Student: My model circuit is a capacitor C charged by a current (V − V³/V₀²)/R plus a filtered noise current V₀η/R. With x = V/V₀ and time in units of t₀ = RC, it obeys

dx/dt = −U′(x) + η,  U = x⁴/4 − x²/2,  (1)

where primes are derivatives with respect to x. The noise has memory, so how can a Fokker–Planck equation in x alone give the stationary density?

Lecturer: First fix the noise. Let the filter produce Ornstein–Uhlenbeck noise,

τ dη/dt = −η + √(2D) ξ(t),  (2)

where ξ is Gaussian with zero mean and ⟨ξ(t + s)ξ(t)⟩ = δ(s). In the stationary state ⟨η(t + s)η(t)⟩ = (D/τ) exp(−|s|/τ). Now put v = dx/dt, differentiate (1), and eliminate η = v + U′:

τ dv/dt + γv = −U′ + √(2D) ξ,  γ(x) = 1 + τU″(x).  (3)

This describes a particle of mass τ with damping γ. We take U smooth and confining, with γ > 0 everywhere. The unified coloured-noise approximation eliminates the velocity adiabatically by dropping τ dv/dt.

Student: Then I divide by γ and get multiplicative noise. Is it Itô or Stratonovich?

Lecturer: Change variables before you drop anything. In (3) the path x(t) is differentiable, so y = x + τU′ obeys dy/dt = γv by the ordinary chain rule. Dropping the inertial term leaves dy/dt = −U′ + √(2D) ξ, whose noise is additive. Keeping the ordinary chain rule on the way back to x is the Stratonovich reading.

Since γ > 0, y increases with x, and its density is Q = P/γ, where P is the density of x. Its probability current is −U′Q − D ∂Q/∂y. With ∂/∂y = (1/γ) ∂/∂x this gives ∂P/∂t = −∂J/∂x, with the current

J_unified = −(1/γ) [U′P + D ∂(P/γ)/∂x].  (4)

Student: Fox's approximation drops no inertial term. Why should it agree?

Lecturer: It starts from Novikov's theorem for zero-mean Gaussian noise. For noise acting since the distant past, the theorem gives

∂P/∂t = ∂(U′P)/∂x + (∂²/∂x²) ∫₀^∞ ds (D/τ) exp(−s/τ) ⟨δ(x − x(t)) K⟩.

Here K is the response of x(t) to an impulse of η at time t − s. Linearising (1) shows that K = exp(−∫U″ dt₁), with the integral taken along the path from t − s to t. Fox freezes U″ at its present value, so K = exp(−sU″). The integral over s then gives the diffusion coefficient

D_eff = D/(1 + τU″),

and the current is

J_Fox = −[U′P + D ∂(P/γ)/∂x].  (5)

So J_Fox = γJ_unified, and the two currents vanish together. A stationary state with no flux at infinity has zero current, which means D ∂Q/∂x = −γU′Q. Because γU′ is the derivative of Φ = U + τU′²/2, both approximations give

P_st(x) ∝ (1 + τU″) exp[−(U + τU′²/2)/D].  (6)

Student: Two approximations can agree and both be wrong. Can you check (6) against a model that you solve without either?

Lecturer: Take one harmonic well and the filter, so two linear equations. Put q = x − 1 and replace U by kq²/2, where k = U″(1) = 2 matches the curvature of your right-hand well. Then dq/dt = −kq + η. Both q and η are linear in ξ, so their stationary distribution is Gaussian with zero means. Its second moments follow from

d⟨η²⟩/dt = −2⟨η²⟩/τ + 2D/τ²,
d⟨qη⟩/dt = −(k + 1/τ)⟨qη⟩ + ⟨η²⟩,
d⟨q²⟩/dt = −2k⟨q²⟩ + 2⟨qη⟩.

Set the left sides to zero and solve from the top:

⟨η²⟩ = D/τ,  ⟨qη⟩ = D/(1 + kτ),  σ² = ⟨q²⟩ = D/[k(1 + kτ)].  (7)

Now evaluate (6). The prefactor is constant and Φ = k(1 + kτ)q²/2, so (6) is a Gaussian with the variance (7). For a harmonic well it is therefore exact at every τ.

Student: Then do the two approximations also get the dynamics right?

Lecturer: Compute the normalised correlation G(t) = ⟨q(t)q(0)⟩/σ² for t ≥ 0. Equations (2) and (7) give ⟨η(t)q(0)⟩ = kσ² exp(−t/τ), so dG/dt = −kG + k exp(−t/τ), with G(0) = 1. For kτ ≠ 1 the solution is

G(t) = [exp(−kt) − kτ exp(−t/τ)]/(1 − kτ).  (8)

Its integral from zero to infinity, the correlation time, is 1/k + τ.

Treat (4) and (5) as Markov processes with constant γ = 1 + kτ. The unified one has relaxation rate k/γ and diffusion coefficient D/γ², so G = exp(−kt/γ). Fox's has rate k and diffusion coefficient D/γ, so G = exp(−kt). In each case the variance is the diffusion coefficient divided by the rate, which is σ². The unified correlation time γ/k equals that of (8), while Fox's is shorter by τ. Neither exponential has the zero initial slope of (8).

The flat start of the full solution sets it apart in the plot of G(t), drawn for the harmonic well with k = 2 and an assumed τ = 0.25. The unified curve falls below (8) at first and lies above it later, so the two enclose the same area. Fox's curve stays below (8) at every t > 0.

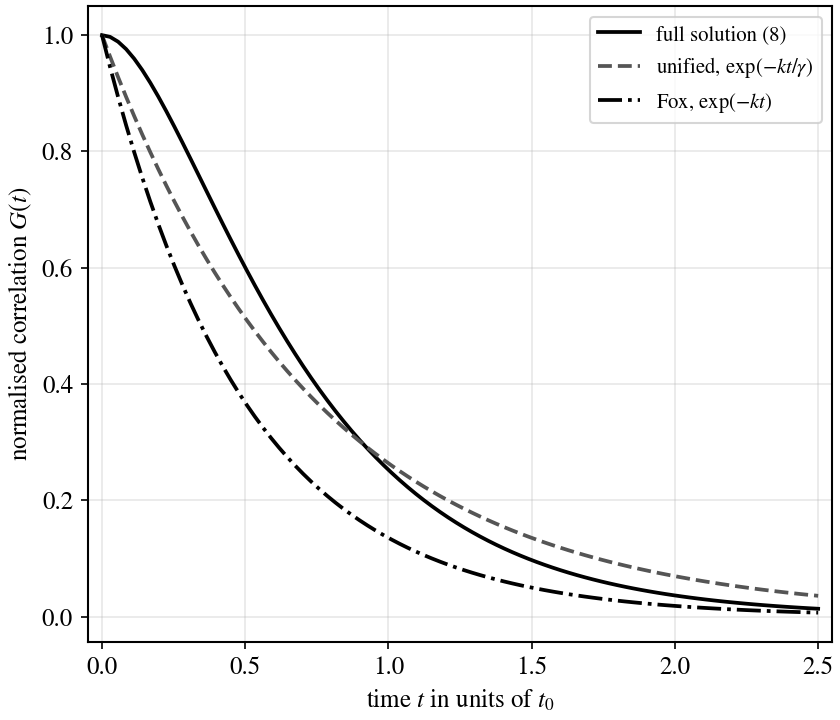

Student: What would that mean in volts and milliseconds?

Lecturer: Assume V₀ = 1 V, t₀ = 1 ms, D = 0.02 and τ = 0.25 for the model. The filter time is then 0.250 ms, and γ = 1.50. White noise of the same D would give an rms voltage V₀√(D/k) = 100 mV about the well bottom. With the filter, the harmonic model gives these values of the rms voltage, the correlation time and G at t = 0.5:

Full solution: 81.6 mV, 0.750 ms, G = 0.600
Unified: 81.6 mV, 0.750 ms, G = 0.513
Fox: 81.6 mV, 0.500 ms, G = 0.368

Student: You threw away the inertia at kτ = 0.50 and the density did not change. Which property of the parabola allowed that?

Lecturer: Keep the inertia. The joint density p(x, v) of (3) obeys

∂p/∂t = −v ∂p/∂x + (1/τ) ∂[(γv + U′)p]/∂v + (D/τ²) ∂²p/∂v².  (9)

Try

p ∝ γ^(3/2) exp[−(Φ + γτv²/2)/D].  (10)

Integrating over v supplies a factor proportional to γ^(−1/2), so the marginal of (10) is (6). On inserting (10) in (9), the damping and diffusion terms cancel, and so do the terms containing U′. The right side reduces to

τU‴ v [τv²/(2D) − 3/(2γ)] p.

For the parabola U‴ = 0, and (10) is stationary. For your double well U‴ = 6x, and it is not.

Student: Then what survives for my circuit?

Lecturer: The first order in τ. Let τ → 0 at fixed D and x. The lags s that contribute to Novikov's integral are of order τ, and in that time the path moves by an amount of order √(Dτ). Freezing U″ therefore changes the exponent of K by a term of order τ^(3/2), which lies beyond the retained term sU″. Hence the true density shares the first-order expansion of (6):

P_st ∝ exp(−U/D) [1 + τ(U″ − U′²/(2D))].

Student: And for a slow filter, can I write |1 + τU″| in (6) and carry on?

Lecturer: Neither derivation supports that. In your circuit γ = 1 + τ(3x² − 1), with minimum 1 − τ at the barrier, so our premise γ > 0 means τ < 1. For τ > 1 the map from x to y is no longer one-to-one, and Fox's integral over s diverges at the barrier.

For τ < 1, compare the barrier top with the well bottom. At both points U′ = 0, and U differs between them by 1/4, so (6) gives

P_st(0)/P_st(1) = [(1 − τ)/(1 + 2τ)] exp[−1/(4D)].

With our assumed parameters both approximations predict 1.86 × 10⁻⁶, against 3.73 × 10⁻⁶ for white noise. The filter enters this ratio through the prefactor, whose expansion 1 − 3τ holds to first order for the full equations (1) and (2).